# Atoms on a terrace: a snapshot and a set of tracks

Atoms land evenly on a crystal terrace 15 nm wide and hop at random until they leave over the descending edge ($x=0$) or stick at the ascending step ($x=15$ nm). Hopping down over the edge costs an extra energy $E_s$. The curves come from a one-dimensional diffusion model with platinum-like values at 300 K. Uphill means towards larger $x$.

**1. In panel (d), an atom lands right beside the descending edge. What is its chance of ending at the ascending step?**

The black line gives the average displacement for each landing place. At its left end it reads about 7 nm. An atom starting there moves either 15 nm, if it reaches the ascending step, or practically nothing, if it drops over the edge. The chance is therefore about $7/15\approx0.47$. Even at the brink, nearly half the atoms end up on the far side.

**2. Why does the diamond sit at the middle of the black line?**

Every landing place is equally likely, and the average of a straight line over its whole length is its midpoint value. The diamond is thus the mean uphill displacement of all atoms. Finding it this way means following atoms from landing to end.

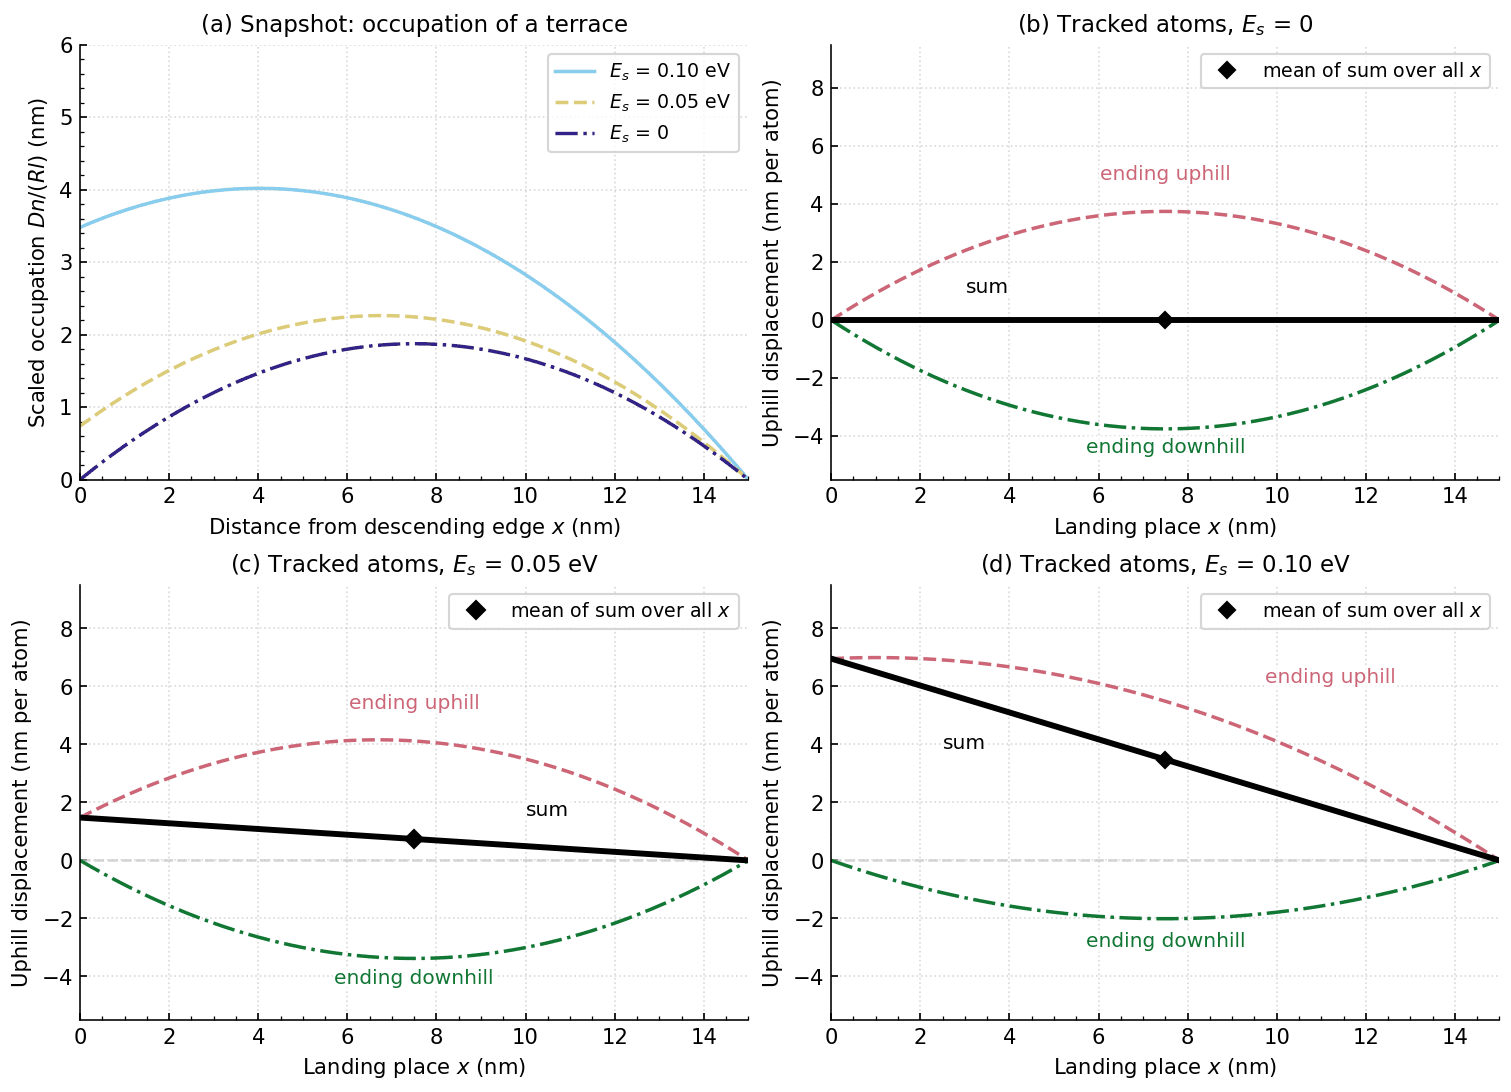

**3. Panel (a) follows no atom; it shows only how occupied each place is, at steady state. Where does it contain the three diamond heights?**

At the left ends of its curves. Compare each with the diamond for the same $E_s$.

The net uphill flow between neighbouring sites is proportional to the drop in occupation $n$ from one to the next. Add these flows across the terrace and the intermediate values cancel, leaving $n(0)-n(15\text{ nm})$. The second term is zero, because atoms stick at the ascending step. The total displacement per second is therefore proportional to $Dn(0)$, and the number of arrivals per second, with the same factor, to $Rl$. Here $D$ is the diffusion coefficient, $R$ the landing rate per site and $l$ the terrace width. Their ratio, $Dn(0)/(Rl)$, is the displacement per atom.

**4. Suppose the vertical scale of panel (a) were lost. Could you still find the mean displacement?**

Yes, from the position of the peak. At the peak the slope is zero, so there is no net flow across it. In a steady state, as many atoms must then leave over the edge as land to the left of the peak, though they need not be the same atoms.

For the light blue curve the peak is at about 4 nm, so a fraction $4/15$ leaves downhill and $11/15$ ends at $x=15$ nm. The mean final position is $15\times11/15=11$ nm. The mean landing place is 7.5 nm, so the mean displacement is $11-7.5=3.5$ nm uphill.

In general, the peak's shift from the terrace centre equals the curve's height at the edge. Test this on the yellow curve.